# Hydrogen pairing on dimers and the crossover of desorption order

## Premises

- The model surface stands for Si(100) during growth from silane. It is an array of identical dimers that do not interact with each other. A dimer has two sites, and a site holds zero or one H atom.
- A dimer with 0, 1 or 2 atoms has energy $0$, $E_1$ or $2E_1-\varepsilon$. The pairing energy $\varepsilon\ge 0$ is released when two singly occupied dimers turn into one doubly occupied and one empty dimer.
- The internal partition function of an adsorbed atom is the same whether it is paired or not.
- Hopping is fast compared with adsorption and desorption, so the hydrogen is in internal equilibrium at its current coverage and temperature $T$.
- H₂ leaves from doubly occupied dimers and from no other state. The rate constant $k_d$ is independent of coverage.

Define

$$g=e^{-\varepsilon/k_BT},\qquad 0<g\le 1 .$$

The coverage $\theta$ is the number of H atoms per site, with $0<\theta<1$. Let $u$, $s$, $x$ be the fractions of empty, singly occupied and doubly occupied dimers. From $u+s+x=1$ and $\theta=x+s/2$,

$$s=2(\theta-x),\qquad u=1-2\theta+x. \tag{1}$$

The paired share of the H atoms is $x/\theta$. A desorption event removes two atoms from a unit of two sites, so atoms are lost at the rate $r=k_dx$ per site. The desorption order is defined as the local slope

$$n=\left(\frac{\partial\ln r}{\partial\ln\theta}\right)_T=\left(\frac{\partial\ln x}{\partial\ln\theta}\right)_T .$$

## One dimer, four states

Take one dimer and let the rest of the surface be its reservoir, with chemical potential $\mu$. Put $z=e^{(\mu-E_1)/k_BT}$, with the internal partition function absorbed in $\mu$.

| Site occupations | Atoms | Weight |
|---|---|---|
| 00 | 0 | $1$ |
| 10 and 01 | 1 | $z$ each |
| 11 | 2 | $z^2/g$ |

The grand partition function and the probabilities are

$$\Xi=1+2z+\frac{z^2}{g},\qquad u=\frac1\Xi,\quad s=\frac{2z}{\Xi},\quad x=\frac{z^2}{g\,\Xi}. \tag{2}$$

The ratio $s^2/(ux)=4g$ is free of $z$. Insert (1); the factor 4 cancels:

$$\boxed{(\theta-x)^2=g\,x\,(1-2\theta+x)} \tag{3}$$

With $y=\theta-x$ this reads $(1-g)y^2+gy-g\theta(1-\theta)=0$. The positive root gives

$$x=\theta-\frac{2\theta(1-\theta)}{1+D},\qquad D=\sqrt{1+4\theta(1-\theta)\frac{1-g}{g}} . \tag{4}$$

## Desorption order

Differentiate (2) at fixed $g$, using $\theta=(z+z^2/g)/\Xi$:

$$z\frac{\partial\ln x}{\partial z}=2(1-\theta),\qquad z\frac{\partial\theta}{\partial z}=\theta+x-2\theta^2 .$$

Divide the first by the second, multiply by $\theta$ and insert (4):

$$n=\frac{2\theta(1-\theta)}{\theta+x-2\theta^2}=1+\frac1D . \tag{5}$$

Consequences:

- Without pairing, $g=1$, we have $D=1$, $x=\theta^2$ and $n=2$.
- For $g\to0$ at fixed $\theta$, $D\to\infty$, $x\to\theta$ and $n\to1$.
- $D$ depends on coverage through $\theta(1-\theta)$. For $g<1$ the order falls from 2 at $\theta\to0$ to its minimum $1+\sqrt g$ at $\theta=1/2$, and returns to 2 as $\theta\to1$.

## Low-coverage form

Since $0\le x\le\theta$, (1) gives $1-2\theta\le u\le1-\theta$. For $\theta\ll1$ replace $u$ by 1 in (3), and mark the results with the subscript 0:

$$(\theta-x_0)^2=g\,x_0 . \tag{6}$$

Then $\theta=x_0+\sqrt{gx_0}$, and

$$\frac{d\theta}{dx_0}=1+\frac{\theta-x_0}{2x_0}=\frac{\theta+x_0}{2x_0}.$$

The order is therefore

$$\boxed{n_0=\frac{2\theta}{\theta+x_0}} \tag{7}$$

Solving (6),

$$x_0=\theta-\frac{2\theta}{1+D_0},\qquad n_0=1+\frac1{D_0},\qquad D_0=\sqrt{1+\frac{4\theta}{g}} . \tag{8}$$

The order is now a function of the single ratio $\theta/g$.

- For $\theta\ll g$, most atoms are unpaired, $r\simeq k_d\theta^2/g$ and $n_0\to2$.
- For $g\ll\theta\ll1$, most atoms are paired, $r\simeq k_d\theta$ and $n_0\to1$.

Comparing (4) with (8), $D^2-1=(1-\theta)(1-g)(D_0^2-1)$. Hence $D<D_0$, and the low-coverage form underestimates the order: $n_0<n$.

## Position of the crossover

Two coverages mark the crossover. At the midpoint the order is $3/2$, which requires $D=2$, or $D_0=2$ in the low-coverage form. At half pairing, $x=\theta/2$ is inserted in (3) or (6).

| Quantity | Four-state model | Low-coverage form |
|---|---|---|
| $\theta$ at the midpoint | $\frac12\left[1-\sqrt{\frac{1-4g}{1-g}}\right]$ | $3g/4$ |
| $\theta$ at half pairing | $\frac{2g}{1+3g}$ | $2g$ |
| Order at half pairing | $\frac{4(1+g)}{3+g}$ | $4/3$ |

The four-state midpoint is the root with $\theta\le1/2$ and requires $g\le1/4$. For $g\ll1$ the middle column reduces to the right one. The order thus crosses from 2 to 1 at coverages of order $g$: it passes $3/2$ at $3g/4$ and has fallen to $4/3$ at $2g$, where half of the atoms are paired.

## Comparison with the general lattice

Take $M$ dimers with a fixed number $N=2M\theta$ of atoms and no reservoir. To build a state with $K$ doubly occupied dimers, choose these dimers, then the $N-2K$ singly occupied ones, then one of two sites on each of the latter. Apart from a common factor the weight is

$$W_K=\binom MK\binom{M-K}{N-2K}\,2^{\,N-2K}g^{-K},$$

and the mean fraction of doubly occupied dimers is

$$x_M=\frac1M\,\frac{\sum_K K\,W_K}{\sum_K W_K}. \tag{9}$$

Neighbouring weights have the ratio

$$\frac{W_{K+1}}{W_K}=\frac{(N-2K)(N-2K-1)}{4g\,(K+1)(M-N+K+1)} .$$

The ratio decreases with $K$, so the weights have a single peak. For large $M$ the logarithm of the ratio has a slope of order $1/M$ there, and the peak has a width of order $M^{-1/2}$ in $K/M$.

Put $K=Mx$, let $M\to\infty$ at fixed $\theta$, and set the ratio equal to 1:

$$\frac{4(\theta-x)^2}{4g\,x\,(1-2\theta+x)}=1 .$$

This is (3). The four-state model therefore gives the pair fraction, and with it the order, of the infinite lattice of independent dimers.

For $N=2$ the sums have two terms, $W_0=2M(M-1)$ and $W_1=M/g$, so that

$$x_M=\frac{1}{M\,[1+2g(M-1)]}.$$

## Numbers

Take $T$ = 900 K, $\theta$ = 0.05 and an assumed pairing energy $\varepsilon$ = 0.25 eV. All values below belong to the model with this parameter.

Here $k_BT$ = 77.6 meV and $g$ = 0.0398. Equations (4) and (5) give $D$ = 2.36, $x$ = 0.0217 and $n$ = 1.42. The pair fraction is 8.7 times the value $\theta^2$ for random placement.

The low-coverage form gives $x_0$ = 0.0210 and $n_0$ = 1.41. These are lower by 3.2 % and 1.1 %.

The midpoint lies at $\theta$ = 0.0321, against $3g/4$ = 0.0299. Half pairing lies at $\theta$ = 0.0711, against $2g$ = 0.0796. The chosen coverage falls between the two marks: fewer than half of the atoms are paired, and the order is already below $3/2$.

The desorption order from (5) and its low-coverage form (8) are plotted against coverage at $T$ = 900 K and $\varepsilon$ = 0.25 eV, with the midpoint and half pairing of the four-state model marked. The two curves fall together from near 2 through the crossover, $n_0$ lying slightly below $n$. They part at high coverage: $n$ reaches its minimum $1+\sqrt g$ = 1.20 at $\theta=1/2$ and returns to 2 as $\theta\to1$, while $n_0$ keeps falling.

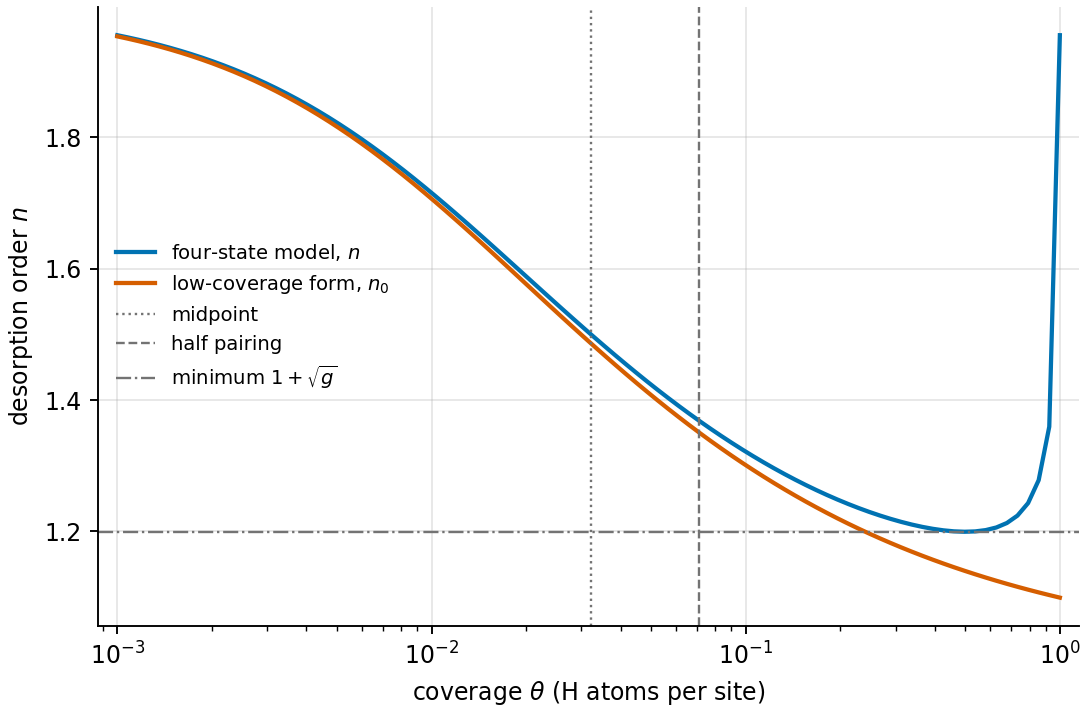

At the same temperature:

| $\theta$ | $x/\theta$ | $x_0/\theta$ | $n$ | $n_0$ |
|---|---|---|---|---|
| 0.001 | 0.0240 | 0.0239 | 1.96 | 1.95 |
| 0.01 | 0.174 | 0.172 | 1.72 | 1.71 |
| 0.05 | 0.435 | 0.421 | 1.42 | 1.41 |
| 0.2 | 0.683 | 0.642 | 1.25 | 1.22 |
| 0.5 | 0.834 | 0.755 | 1.20 | 1.14 |

Finite lattices at $\theta$ = 0.05, evaluated from (9), approach the four-state value from below:

| $M$ | $N$ | $x_M$ | $x_M/x$ |
|---|---|---|---|
| 20 | 2 | 0.01990 | 0.915 |
| 100 | 10 | 0.02109 | 0.970 |
| 1000 | 100 | 0.02168 | 0.997 |

## Steady growth from silane

Let each adsorbed SiH₄ molecule add one Si atom to the film and four H atoms to the sites, with the number of dimers constant. With $G$ the growth rate in Si atoms per site and unit time,

$$\frac{d\theta}{dt}=4G-k_dx .$$

In the steady state $G=k_dx/4$, which at $\theta$ = 0.05 gives $G/k_d$ = 0.00544. At fixed temperature the coverage responds to the growth rate as $d\ln\theta/d\ln G=1/n$.

For a finite change, solve (3) for the coverage:

$$\theta=(1-g)x+\sqrt{g^2x^2+gx(1-x)} .$$

Doubling $G$ doubles $x$ and raises $\theta$ from 0.05 to 0.0825. The factor 1.65 lies between $\sqrt2$, the result for second-order desorption, and 2, the result for first-order desorption.